Student: The boron content of a silica film is supposed to grow as the square root of the B₂O₃ pressure. Henry's law makes the content of a dilute solute proportional to its pressure. Both statements concern dilute solutions, so which premise produces the square root?

Lecturer: The premise that the dopant cations are placed in the glass one at a time, independently of each other. To see where it enters, fix the conventions first. The film is a single uniform phase of SiO₂ and a dopant oxide MO_z, in equilibrium with an ideal gas at temperature T. The silica does not evaporate, the dopant keeps its oxidation state, hydrogen does not dissolve, and the free energy of the glass does not depend on the total pressure. The film holds m dopant cations and n silicon cations. With N = m + n, the dopant content is the cation fraction x = m/N.

Chemical potentials are counted per formula unit, and β = 1/(k_BT). A superscript ° marks a gas at the standard pressure of 1 bar, and every pressure in a formula is divided by that standard. I write the chemical potential of MO_z in the glass as

μ = μ∞ + k_BT ln y.   (1)

Here μ∞ is the free energy of adding one unit far from all other dopants, without the entropy of choosing its place. Equation (1) defines the activity y.

Student: A definition says nothing about the glass yet. What fixes y?

Lecturer: The gas does. One molecule of the vapour M_qO_(qz), at pressure p, dissolves to give q units of MO_z. Equilibrium requires qμ = μ_v° + k_BT ln p, so

y = H p^(1/q),   H = exp[β(μ_v°/q − μ∞)].   (2)

In steam a hydroxide with k hydrogen atoms forms by MO_z + (k/2) H₂O ⇌ MO_(z+k/2)H_k. Equilibrium requires μ + (k/2)μ_H₂O = μ_hyd, so

y = H′ p_hyd / p_H₂O^(k/2),   H′ = exp[β(μ_hyd° − (k/2)μ_H₂O° − μ∞)].   (3)

For boron z = 3/2. The vapour B₂O₃ has q = 2, and the hydroxides HBO₂ and H₃BO₃ have k = 1 and k = 3. When oxide vapour and hydroxide are both present, (2) and (3) hold with the same y, so two of the three pressures fix the third.

Student: The exponents are already there, and you have not used independence. They come from balancing the reactions.

Lecturer: They are exponents of y. The claim about the film concerns x, and the step from y to x is the one that needs independence. Let the cations occupy N sites, and give all N!/(m! n!) arrangements the same free energy. With Stirling's formula,

G₀ = n μ_Si + m μ∞ + k_BT [m ln x + n ln(1 − x)],   (4)

where μ_Si belongs to pure silica. Differentiate with respect to m at fixed n, since the film exchanges dopant and keeps its silicon. The terms from differentiating the logarithms cancel, leaving μ = μ∞ + k_BT ln x. Hence y = x, and

x = H p^(1/q),   x = H′ p_hyd / p_H₂O^(k/2).   (5)

The second form says that more steam at fixed hydroxide pressure strips dopant from the film.

Student: Suppose I call the solute B₂O₃ instead of BO₁.₅. Its chemical potential is 2μ, its activity is y², and y² is proportional to p. Have I removed the square root by renaming?

Lecturer: You have renamed the activity and left the count in (4) as it was, so you find x² proportional to p, which is (5) again. To change the exponent you must change the count. If the boron stayed in m/2 intact molecules, there would be m/2 objects to place. The term k_BT ln x would then appear once per molecule in the dilute limit, and x would be proportional to p. The exponent records how many independently placed objects one vapour molecule supplies.

Student: Then I object to the independence. Two boron atoms on neighbouring sites need not have the same free energy as two distant ones. Your count lies at one extreme and the intact molecule at the other.

Lecturer: We drop that premise and keep the rest. Take a model glass in which every cation site has c neighbours, whatever occupies it, with the oxygen included in the formula units. Give each link between neighbours a free energy ε_BB, ε_BSi or ε_SiSi according to its two ends. Counting link ends gives, for the numbers L of links of each kind,

2L_BB + L_BSi = cm,   2L_SiSi + L_BSi = cn.

Eliminate L_BSi and L_SiSi. The total link free energy becomes a part linear in m and n, which is absorbed in μ∞ and μ_Si, plus εL_BB, where

ε = ε_BB + ε_SiSi − 2ε_BSi.

A negative ε favours boron pairs and a positive ε opposes them. Independence is the case ε = 0.

Student: An expansion in βε would be useless to me if the pair energy is comparable with k_BT.

Lecturer: We expand in x and keep the whole Boltzmann factor. Define

f = exp(−βε) − 1.   (6)

An arrangement has the extra weight exp(−βεL_BB). That is the product, over all pairs of dopant atoms i and j, of 1 + f_ij, where f_ij equals f if the two are neighbours and zero otherwise. The change in βG is minus the logarithm of this product's average over random arrangements. By Mayer's cluster expansion, which applies to such a short-range interaction at low concentration, clusters of j dopants contribute to that logarithm at order N x^j.

The first term comes from pairs. There are m(m − 1)/2 of them, and a given pair is on neighbouring sites with probability c/(N − 1). For large m and N,

βG = βG₀ − b m²/(2N) + O(N x³),   b = cf.   (7)

At fixed n, the derivative of m²/N with respect to m is 2x − x². The x² piece is of the same order as the contribution of three-dopant clusters, so it goes into the remainder:

ln y = ln x − b·x + O(x²).   (8)

Solving for x gives the first correction,

x = y (1 + b·y + O(y²)).   (9)

Since y is the content that (5) predicts, the relative correction is b·y. Under B₂O₃ vapour, (9) reads

x = H p^(1/2) + b H² p + O(p^(3/2)).   (10)

Student: The new term is linear in p, like the intact molecule. But random placement also puts boron atoms next to each other. Why do those pairs not give a linear term when ε = 0?

Lecturer: Count them. The mean number of boron pairs is ∂G/∂ε, which by (6) and (7) is c(1 + f)N x²/2 to leading order. Each pair has two members, so a boron atom has on average c(1 + f)x boron neighbours. Of these, cx would be there by chance, and the arrangements counted in (4) already include them. The remaining cfx = b·x is the excess over chance, and that excess is the correction. With repulsion it is a deficit, and the linear term in (10) is negative.

Student: What becomes of the exponents? Equation (10) is no longer a power law.

Lecturer: Use local slopes on logarithmic axes, at fixed T. Define s = d ln x/d ln y. The slope against the oxide pressure is ν_v. The slope against the hydroxide pressure at fixed steam pressure is ν_hyd, and the slope against the steam pressure at fixed hydroxide pressure is ν_H₂O. Equations (2) and (3) did not use independence, so the chain rule gives

ν_v = s/q,   ν_hyd = s,   ν_H₂O = −ks/2,   (11)

and from (9)

s = 1 + b·y + O(y²).   (12)

All three exponents are multiplied by the same factor. To first order, their relative change equals the relative change of the content.

Student: I want numbers before I call that a small correction.

Lecturer: Take T = 1200 K and a B₂O₃ pressure of 0.1 Pa. For the model glass assume c = 4, an attraction ε = −0.05 eV, and H = 20. Every number that follows belongs to this model and is no measured property of borosilicate glass.

Equation (2) gives y = 2 %. The pair energy has βε = −0.484, so f = 0.622 and b = 2.49. To leading order a boron atom has 0.130 boron neighbours, against 0.0800 by chance. The relative correction is b·y = 4.97 %, which raises the content to x = 2.099 %. The exponent ν_v moves from 1/2 to 0.525.

Student: You dropped the terms of order y² without looking at them. A first correction tells me little until I know what is left over.

Lecturer: The higher terms depend on how the sites are connected, so we need one more premise. Let the network have no rings, and disregard its boundary. We can then solve the model at any x.

Let u be the probability that a link has boron at both ends. Each of the two mixed orderings has probability x − u, and silicon at both ends has probability 1 − 2x + u. In units of k_B, the entropies of one site and of one link are

S₁ = −x ln x − (1 − x) ln(1 − x),

S₂ = −u ln u − 2(x − u) ln(x − u) − (1 − 2x + u) ln(1 − 2x + u).

Without rings, an arrangement can be built outward from one site, each new site depending on the one to which it is attached. Each link therefore lowers the entropy by the information its two ends share, 2S₁ − S₂. There are c/2 links per site. Leaving out the terms linear in m and n, the free energy per site in units of k_BT is the Bethe form

φ = (c/2)(βεu − S₂) + (c − 1)S₁.   (13)

Student: That has an unknown u in it, and the gas does not fix u.

Lecturer: The glass fixes it by minimising φ. Setting ∂φ/∂u = 0 gives

u(1 − 2x + u) = (1 + f)(x − u)².   (14)

This is the quadratic fu² − (1 + 2fx)u + (1 + f)x² = 0. The root that vanishes with x is

u = 2(1 + f)x²/(1 + 2fx + D),   D = √[1 + 4fx(1 − x)].   (15)

Differentiating Nφ with respect to m at fixed n gives ln y = φ + (1 − x) dφ/dx. Because φ is stationary in u, we may hold u fixed in that derivative. With (14) the logarithms combine into ln y = (c/2) ln[u/(1 + f)] − (c − 1) ln x, and with (15) this is

y = x [2/(1 + 2fx + D)]^(c/2).   (16)

One more differentiation gives the slope factor:

1/s = 1 − (c/2)(1 − 1/D).   (17)

Student: For f = 0 I get D = 1, y = x and s = 1, as required. Does (16) also return the coefficient from your pair count?

Lecturer: Expand it in x. Since (1 + 2fx + D)/2 = 1 + 2fx − f(1 + f)x² + O(x³),

ln y = ln x − cfx + d·x² + O(x³),   d = (c/2) f (1 + 3f).

The linear term is that of (8). Inverting one order further than before,

x/y = 1 + b·y + b₂y² + O(y³),   b₂ = 3b²/2 − d.   (18)

In our model b₂ = 5.72. The second correction is then b₂y² = 0.229 %, beside the first of 4.97 %. Solving (16) numerically gives x = 2.104 %, and (17) gives ν_v = 0.526. At this pressure the whole remainder is less than a tenth of the first correction.

Here is the comparison at four pressures. The third and fifth columns come from (9) and (12), and the fourth and sixth from (16) and (17).

p (Pa) | y (%) | b·y (%) | x/y − 1, ring-free (%) | ν_v, first order | ν_v, ring-free
0.001 | 0.200 | 0.497 | 0.500 | 0.5025 | 0.5025
0.01 | 0.632 | 1.57 | 1.60 | 0.5079 | 0.5080
0.1 | 2 | 4.97 | 5.21 | 0.5249 | 0.5260
1 | 6.32 | 15.7 | 18.4 | 0.5786 | 0.5901

At the highest pressure the remainder has grown to 17 % of the first correction.

Student: So what does "dilute" mean here? A small x does not seem to be the whole condition.

Lecturer: The first correction is small when |b|·y is small, which involves the interaction as well as the content. It stays below a chosen tolerance τ when y < τ/|b|, that is, when

p < [τ/(|b|H)]^q.   (19)

For τ = 1 %, our model requires y below 0.402 % and a B₂O₃ pressure below 0.00404 Pa. With q = 2, making the correction ten times smaller takes a pressure a hundred times lower.

Student: You chose the attraction. Another choice could give a different size or the opposite sign.

Lecturer: Keep T, c, H and the pressure of 0.1 Pa, so that y is unchanged, and assume other pair energies.

ε (eV) | b | b·y (%) | x/y − 1, ring-free (%)
−0.1 | 6.52 | 13.0 | 15.1
−0.05 | 2.49 | 4.97 | 5.21
0.05 | −1.53 | −3.07 | −2.94
+∞ | −4 | −8 | −7.28

The two signs act unequally. By (6), f cannot fall below −1, so repulsion cannot make the first correction more negative than −cy. It can at most remove the pairs that chance supplies. Attraction has no such bound, because f grows exponentially with −βε.

The exponent leaves 1/2 as the pressure rises, upward with attraction and, less strongly, downward with repulsion, while at low pressure every curve returns to the square-root law. The plot shows the ring-free ν_v from (16) and (17) against the B₂O₃ pressure for the three finite pair energies of the table, at T = 1200 K, c = 4 and H = 20. For ε = −0.05 eV it also shows the first-order result from (12), which follows the ring-free curve closely up to about 0.1 Pa and then falls below it.

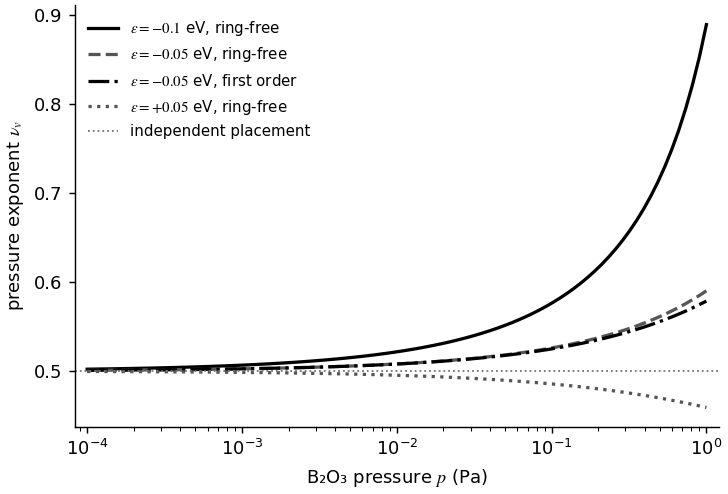

Student: Why not absorb the correction in H? I could determine the constant from one film and use the square root from there.

Lecturer: Your constant would be x/p^(1/2) = H(1 + b·y₀) to first order, where y₀ is the activity of the calibration film. At another activity y, your prediction would be too high by the fraction b(y₀ − y). Calibrate at 0.1 Pa with our original attraction and predict at 0.001 Pa. The first-order error is 4.48 %, and the ring-free solution gives 4.69 %. A new constant shifts the line on logarithmic axes and leaves its slope at 1/2, whereas the interaction changes the slope.

Student: Then the slope is ambiguous. From ν_v = 0.526 I would infer q = 1.90, and I might conclude that some of the vapour molecules carry a single boron atom.

Lecturer: You can separate the two effects with (11). Compare slopes at the same temperature and the same x. The factor s then cancels:

ν_hyd/ν_v = q,   ν_H₂O/ν_hyd = −k/2.   (20)

These ratios follow from (2) and (3) and do not use the network model. They give the composition of the gas molecules, while the departure of ν_hyd from 1 gives the departure from independence in the glass.

Student: That leaves the claim about steam. If boron atoms attract one another, they should be harder to remove. Could the attraction stop the stripping, or reverse it?

Lecturer: Reversal would need s < 0. From ln y = φ + (1 − x) dφ/dx we get d ln y/dx = (1 − x) d²φ/dx². A uniform glass that is stable against small changes of composition has a positive second derivative, so s is positive and ν_H₂O is negative. Steam strips dopant at fixed hydroxide pressure throughout the range in which the film is one stable phase.

For the ring-free network with c = 4, equation (17) becomes s = D/(2 − D). With attraction, D² is largest at x = 1/2, where it equals 1 + f. A glass with attraction is therefore stable at every composition if 0 < f < 3, which means −k_BT ln 4 < ε < 0, or a negative ε above −0.143 eV at our temperature. Both attractions in the table satisfy this condition.

Student: That settles the sign. I still expect attraction to weaken the effect.

Lecturer: It strengthens the fractional loss. Attraction raises x at a given y, but the enhancement 1 + b·y shrinks as steam lowers y, so the film loses part of the enhancement as well. With our original attraction, at y = 2 %, the ring-free steam exponent is −0.526 for HBO₂ instead of −1/2, and −1.58 for H₃BO₃ instead of −3/2.

For a finite change, multiply the steam pressure by four at fixed HBO₂ pressure. By (3), y is halved, and with independent boron atoms the content x would fall to half. By (9), the fraction of the content that remains is, to first order,

x_after/x_before = (1/2)(1 − b·y/2),   (21)

with y the initial activity. This is 0.4876, and the ring-free solution gives 0.4873.

Student: Then the powers 1/q and −k/2 belong to the activity, and they pass to the content when the dopant atoms are placed independently.

Lecturer: Yes, for a single glass phase in equilibrium with an ideal gas. With a neighbour interaction, the content and each exponent acquire the factor 1 + cfy to first order, and the ratios of the exponents are unchanged. For our model of BO₁.₅ in silica at 1200 K under 0.1 Pa of B₂O₃, that factor adds 4.97 % to the boron content and moves the pressure exponent from 1/2 to 0.525.